I want the dopant dose that remains in silicon when a thin doped layer is driven in under a growing oxide. The oxide thickness and the diffusion length both grow as √t, so one change of variables brings the interface to rest. The loss of dose then becomes an eigenvalue problem, and its lowest eigenvalue gives the exponent of a power law.

1. Premises and conventions

(P1) The geometry is planar. The coordinate x is fixed to the silicon lattice and points into the wafer. The silicon fills the half-space x > s(t), where s is the position of the oxide interface.

(P2) The oxide thickness is X(t) = √(Bt), with B a positive constant. New oxide forms at the interface, and a unit thickness of oxide consumes a constant thickness a of silicon. I choose the origin of x so that s(t) = aX(t).

(P3) In the silicon the dopant concentration C(x,t) obeys Fick's law with a constant diffusivity D. There is no drift, clustering or trapping, and both C and its flux vanish at great depth.

(P4) The interface is in segregation equilibrium and stores no dopant itself. If Cₛ = C(s(t),t) is the concentration on the silicon side, the concentration on the oxide side is Cₛ/m. Thus m is the ratio of silicon to oxide concentration, each per unit volume of its own material. It is constant, positive and finite.

(P5) The dopant does not diffuse in the oxide and is not exchanged with the gas.

(P6) The drive-in starts at a time tᵢ > 0, under an oxide of thickness Xᵢ = √(Btᵢ). The clock is therefore that of the parabolic law, and the elapsed time is t − tᵢ. The starting profile is bounded and non-negative, vanishes beyond a finite depth, and has a dose Qᵢ > 0.

The dose in the silicon, per unit area, is

Q(t) = ∫ C(x,t) dx, taken from s(t) to ∞.

2. The condition at the moving interface

By (P3),

∂C/∂t = D ∂²C/∂x² for x > s(t). (1)

I differentiate Q by the Leibniz rule, insert (1), and integrate the second derivative, using the vanishing flux at depth:

dQ/dt = −Cₛ ds/dt − D (∂C/∂x)ₛ. (2)

The subscript s marks values at the interface. In a time dt a slice of oxide of thickness dX forms. By (P4) it holds the concentration Cₛ/m, and by (P5) no other flux enters or leaves the oxide. Conservation of dopant gives a second expression for the same rate:

dQ/dt = −(Cₛ/m) dX/dt = −[Cₛ/(am)] ds/dt. (3)

Equating (2) and (3) gives the boundary condition

D (∂C/∂x)ₛ = −[1 − 1/(am)] Cₛ ds/dt. (4)

The sign of the gradient is set by the product am. For am > 1 the new oxide takes up less dopant than the consumed silicon contained, and the concentration rises toward the interface. For am < 1 it falls toward the interface. In both cases (3) says that the silicon loses dose as long as Cₛ is positive.

3. Bringing the interface to rest

I introduce

η = x/(2√(Dt)), τ = ln(t/tᵢ).

Since s = a√(Bt), the interface lies at the constant value η = L. I also need a second constant, κ:

L = (a/2)√(B/D), κ = L/(am) = √(B/D)/(2m). (5)

In these terms s = 2L√(Dt) and ds/dt = L√(D/t).

I first write C = φ(η,τ)/(2√(Dt)), and let a prime denote ∂/∂η. At fixed x, ∂η/∂t = −η/(2t) and ∂τ/∂t = 1/t. The two sides of (1) are then

∂C/∂t = [∂φ/∂τ − ηφ′/2 − φ/2]/(2t√(Dt)),

D ∂²C/∂x² = [φ″/4]/(2t√(Dt)),

so that 4 ∂φ/∂τ = φ″ + 2ηφ′ + 2φ. Next I take out a Gaussian by putting φ = wu, with w(η) = exp(−η²):

C(x,t) = w(η) u(η,τ)/(2√(Dt)). (6)

The derivatives are φ′ = w(u′ − 2ηu) and φ″ = w[u″ − 4ηu′ + (4η² − 2)u]. In the combination φ″ + 2ηφ′ + 2φ the terms proportional to u cancel, which leaves

4 ∂u/∂τ = u″ − 2ηu′ = (wu′)′/w for η > L. (7)

In the boundary condition (4), the left side becomes w(u′ − 2Lu)/(4t) and the right side becomes −[1 − 1/(am)] Lwu/(2t), both at η = L. Multiplying by 4t/w and cancelling −2Lu from the two sides, I get

u′ = 2κu at η = L. (8)

Neither (7) nor (8) contains τ explicitly, so the variables separate.

The form of (7) suggests the scalar product

⟨f,g⟩ = ∫ w f g dη, taken from L to ∞.

Because dx = 2√(Dt) dη at fixed t, equation (6) turns the dose into a scalar product with the constant function 1:

Q = ⟨1,u⟩. (9)

The starting function uᵢ = u(η,0) is bounded and vanishes beyond a finite η by (P6), so ⟨uᵢ,uᵢ⟩ is finite. I seek the solution among functions of finite norm in this sense, which makes precise the decay at depth required in (P3).

For such a solution I multiply (7) by wu, integrate by parts and use (8):

2 d⟨u,u⟩/dτ = −E[u], where E[u] = ⟨u′,u′⟩ + 2κ w(L) u(L)². (10)

As E is non-negative, the norm cannot grow. The difference of two solutions with the same start has zero norm at τ = 0 and keeps it. The solution in this class is therefore unique.

4. The modes and the equation for the exponent

I try u = exp(−ντ/2) h(η), in which the time factor equals (tᵢ/t)^(ν/2). Equations (7) and (8) become

h″ − 2ηh′ + 2νh = 0, h′(L) = 2κ h(L). (11)

The differential equation is Hermite's equation, with an order ν that need not be an integer. One solution is the Hermite function

H_ν(η) = 2^ν √π [ M(−ν/2, 1/2, η²)/Γ((1−ν)/2) − 2η M((1−ν)/2, 3/2, η²)/Γ(−ν/2) ], (12)

where M is Kummer's confluent hypergeometric function. I use these standard properties of it. It is an entire function of both ν and η. It reduces to the Hermite polynomials H₀ = 1, H₁ = 2η, … at non-negative integer order. It behaves as (2η)^ν for η → +∞. Its derivative is

H_ν′ = 2ν H_(ν−1). (13)

The Wronskian of two solutions of Hermite's equation is proportional to exp(η²). A second, independent solution therefore grows as exp(η²) η^(−ν−1). For that solution wh² grows as exp(η²) η^(−2ν−2), and the norm is infinite. I must discard it, and h is a multiple of H_ν.

Inserting (13) into the boundary condition of (11) gives 2ν H_(ν−1)(L) = 2κ H_ν(L). At a solution of this equation H_ν(L) cannot be zero: if it were, h and h′ would both vanish at L, and h would vanish identically. I may therefore divide by it:

F(ν) ≡ ν H_(ν−1)(L)/H_ν(L) = κ = L/(am). (14)

The roots of (14) are the eigenvalues of (11). It remains to show that the modes form a complete set, that the eigenvalues are positive, and that the lowest mode is present in the dose.

5. Completeness and the sign of the eigenvalues

The substitution h = exp(η²/2) χ turns (11) into

−χ″ + η²χ = (2ν + 1)χ, χ′(L) = (2κ − L) χ(L),

and turns ⟨h,h⟩ into the plain integral of χ². This is a self-adjoint Sturm–Liouville problem on a half-line, with a real boundary condition and a potential η² that tends to infinity. By the Sturm–Liouville theorem for such potentials, the eigenvalues are real, simple and discrete,

n₀ < n₁ < n₂ < …,

and tend to infinity. The eigenfunctions are orthogonal and complete, and the one with index j has j zeros in η > L. I write hⱼ for H_ν at ν = nⱼ, and Nⱼ = ⟨hⱼ,hⱼ⟩ for its squared norm. The lowest function h₀ has no zero and is positive at large η, so it is positive for all η ≥ L.

Hermite's equation can be written as

(wh′)′ = −2ν w h. (15)

I multiply this by h, integrate from L to ∞ by parts, and use the boundary condition. This gives

nⱼ = E[hⱼ]/(2Nⱼ). (16)

For κ > 0 the two terms of E could vanish together only if h were constant and zero at L, that is, zero everywhere. Every eigenvalue is therefore strictly positive. The smallest non-negative root of (14) is thus the lowest eigenvalue n₀, which I call n from here on.

6. The dose at long times

Expanding uᵢ in the eigenfunctions and giving each its time factor, I obtain

u(η,τ) = Σⱼ [⟨hⱼ,uᵢ⟩/Nⱼ] hⱼ(η) exp(−nⱼτ/2).

The constant function has the finite squared norm ⟨1,1⟩ = (√π/2) erfc L. The scalar product in (9) is then continuous in u, and I may take it term by term:

Q(t) = Σⱼ qⱼ (tᵢ/t)^(nⱼ/2), qⱼ = ⟨1,hⱼ⟩⟨hⱼ,uᵢ⟩/Nⱼ. (17)

Both scalar products in q₀ are positive, because h₀ is positive and uᵢ is non-negative with a positive dose. So q₀ > 0 for every starting profile allowed by (P6).

To bound the other terms I note that, for t ≥ tᵢ, each of their time factors is at most (tᵢ/t)^(n₁/2). The Cauchy–Schwarz inequality bounds the sum of |qⱼ| over j ≥ 1 by the square root of the product of two sums, Σ⟨1,hⱼ⟩²/Nⱼ and Σ⟨hⱼ,uᵢ⟩²/Nⱼ, also over j ≥ 1. By Parseval's identity each of these is a full squared norm less its j = 0 term. Hence

|Q(t) − q₀ (tᵢ/t)^(n/2)| ≤ K (tᵢ/t)^(n₁/2), (18)

K² = [⟨1,1⟩ − ⟨1,h₀⟩²/N₀] [⟨uᵢ,uᵢ⟩ − ⟨h₀,uᵢ⟩²/N₀].

Since n₁ > n, the ratio of this bound to the leading term tends to zero. Under (P1) to (P6), the long-time dose is therefore

Q(t) ≈ q₀ (tᵢ/t)^(n/2) = q₀ (Xᵢ/X)^n, (19)

where n is the smallest non-negative root of

n H_(n−1)(L)/H_n(L) = L/(am), with L = (a/2)√(B/D).

The exponent depends on L and am. The starting profile enters the leading term through the amplitude q₀ and has no effect on n.

Two consequences follow from the balance (3). The leading term has dQ/dt = −nQ/(2t), while dX/dt = X/(2t). Its interface concentration is therefore

Cₛ = m n Q/X, (20)

which falls as t^(−(n+1)/2). Also, by (P2) the slice of oxide that formed when the thickness was y stays at the distance y from the outer surface, and by (P5) it keeps its concentration Cₛ/m. At large y the oxide thus holds the profile n q₀ Xᵢ^n/y^(n+1).

7. The amplitude

I need the three factors of q₀ in (17). For the first, I integrate (15) from L to ∞ and use h₀′(L) = 2κh₀(L):

⟨1,h₀⟩ = κ w(L) H_n(L)/n. (21)

For the second, (6) shows that w uᵢ dη = C(x,tᵢ) dx. Therefore

⟨h₀,uᵢ⟩ = Qᵢ H̄, (22)

where H̄ is the average of H_n(x/(2√(Dtᵢ))) over the starting profile, weighted by the concentration.

For the norm, I let H stand for H_ν at a general order and put g = ∂H/∂ν. Differentiating (15) with respect to ν gives (wg′)′ = −2νwg − 2wH. I multiply this by H and subtract g times (15):

[w(Hg′ − gH′)]′ = −2wH².

On integration the term at infinity vanishes, since the Gaussian w outweighs the power and logarithmic growth of H and g. At the lower limit, Hg′ − gH′ equals H² ∂(H′/H)/∂ν, and H′/H = 2F by (13) and (14). It follows that

⟨H,H⟩ = w(L) H_ν(L)² dF/dν. (23)

This gives N₀ at ν = n. It also shows that dF/dν is positive there, so at fixed L the exponent rises with κ: a smaller m means a faster loss.

Combining (21), (22) and (23), with dF/dν taken at ν = n,

q₀/Qᵢ = κ H̄/[n H_n(L) dF/dν]. (24)

Take a uniform layer of thickness d directly beneath the interface, and let δ = d/(2√(Dtᵢ)). It occupies L < η < L + δ, where uᵢ = (Qᵢ/δ) exp(η²). Using (13) at order n + 1 to do the average, I find

H̄ = [H_(n+1)(L + δ) − H_(n+1)(L)]/[2(n + 1)δ]. (25)

The squared norm needed in (18) is (Qᵢ/δ)² times the integral of exp(η²) from L to L + δ. In the limit of a thin layer, δ → 0, the average H̄ tends to H_n(L), and q₀/Qᵢ tends to κ/(n dF/dν).

8. The exponent for small L

By the Rayleigh principle, n is the minimum of the quotient in (16) over trial functions. The constant trial function has E[1] = 2κ exp(−L²), which gives the bound

n ≤ n* exp(−L²)/erfc L, (26)

where

n* = 2κ/√π = (1/m)√(B/(πD)). (27)

If L → 0 at fixed am, then κ → 0, and (26) forces n → 0. This allows me to expand the ratio R(ν,L) = H_(ν−1)(L)/H_ν(L) about ν = 0, L = 0. It is analytic there because H₀ = 1.

From (12), along the two axes,

R(0,L) = H_(−1)(L) = (√π/2) exp(L²) erfc L,

R(ν,0) = Γ((1−ν)/2)/[2Γ(1 − ν/2)].

The first expands as (√π/2)(1 − 2L/√π + …). The logarithmic derivative of Γ at 1 exceeds that at 1/2 by 2 ln 2, so the second expands as (√π/2)(1 + ν ln 2 + …). Equation (14), which reads nR = κ, becomes

n [1 − 2L/√π + n ln 2 + O(L²)] = n*.

To lowest order,

n ≈ n* = (1/m)√(B/(πD)). (28)

Putting n* in place of n inside the bracket gives the next order:

n = n* [1 + 2L/√π − n* ln 2 + O(L²)]. (29)

Thus (28) holds when both L and n* are small compared with 1. Since n* = 2L/(√π am), the second condition means L ≪ am. The consumption ratio a has cancelled from (28), and it returns in (29) through L.

I can recover (28) from the balance (3) as well. As L → 0 the lowest mode tends to a half-Gaussian with its peak at x = 0, for which Cₛ = Q/√(πDt). With dX/dt = √B/(2√t), equation (3) reads dQ/dt = −n*Q/(2t), whose solution falls as t^(−n*/2).

For a check at finite L, I take ν = 1 in (14). Then F = 1/(2L), so 1 is a root when am = 2L². It is the smallest root, because H₁ = 2η has no zero for η ≥ L. The corresponding profile is C ∝ x t^(−3/2) exp(−x²/(4Dt)). Direct substitution shows that it satisfies (1) and (4), and its integral from s to ∞ is proportional to exp(−L²) t^(−1/2), as (19) requires.

9. Numerical illustration

I model a shallow arsenic layer with m = 10, driven in under dry oxygen at 1150 °C. The temperature enters through the values of B, D and m. I assume the round model parameters B = 10 nm²/s, D = 7 nm²/s and a = 0.44, and I take (P1) to (P6) to hold throughout. The numbers below are results of this model and are not measured properties of arsenic in silicon.

The starting oxide is Xᵢ = 10 nm thick, so tᵢ = 10 s. Beneath it lies a uniform layer of thickness d = 5 nm and dose Qᵢ = 10¹³ cm⁻², for which δ = 0.299.

Equation (5) gives L = 0.263 and κ = 0.0598. The product am = 4.4 exceeds 1, so the dopant piles up at the interface. Solving (14) with the functions (12), I find the two lowest roots

n = 0.08492, n₁ = 2.36.

The long-time dose falls as t^(−0.0425). Each doubling of the oxide thickness multiplies it by 2^(−n) = 0.943.

The small-L formula (28) gives n* = 0.0674, which is 21 percent below the root. The corrected formula (29) gives 0.0843, within 1 percent of the root. The upper bound (26) is 0.0886.

The parameter L is varied in the figure at fixed am = 4.4, to compare the lowest root n of (14) with these three estimates; the vertical line marks the model value L = 0.263. All four curves merge as L → 0, but the root rises faster than linearly and leaves the straight line (28) increasingly far below it. The corrected formula (29) stays close to the root over the range shown, and the bound (26) lies above it throughout.

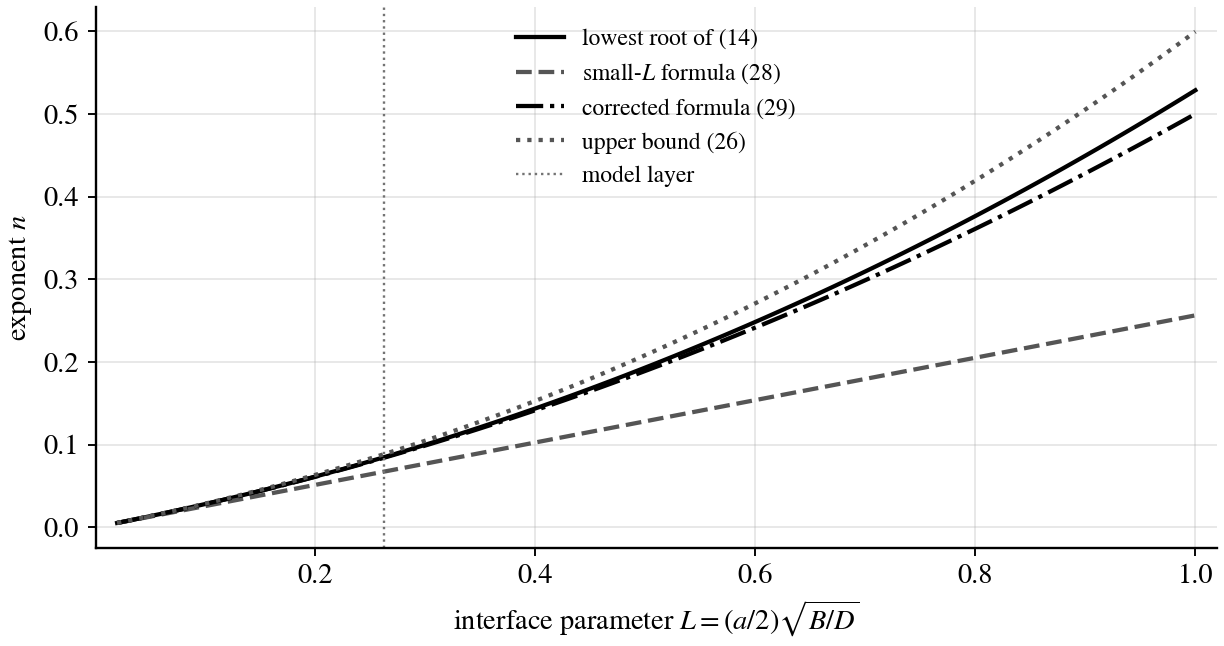

Equations (24) and (25) give q₀/Qᵢ = 0.973, and the constant in (18) is K = 0.035 Qᵢ. The retained fraction from (19), with the bound (18) on its error, is as follows.

At X = 30 nm, after 1.33 min: Q/Qᵢ = 0.886, error at most 0.0026.

At X = 100 nm, after 16.5 min: Q/Qᵢ = 0.800, error at most 1.5 × 10⁻⁴.

At X = 300 nm, after 150 min: Q/Qᵢ = 0.729, error at most 1.1 × 10⁻⁵.

As a check that makes no use of Hermite functions, I also solve (7) and (8) by the Galerkin method in the six functions 1, η, …, η⁵, with the same scalar product and starting layer. This gives n = 0.08492, and a retained fraction of 0.729 at the last thickness, in agreement with (14) and (19).

When the oxide has reached 300 nm, the model layer has lost 27.1 percent of its dose to the oxide, and by (20) the concentration on the silicon side of the interface is 2.06 × 10¹⁷ cm⁻³.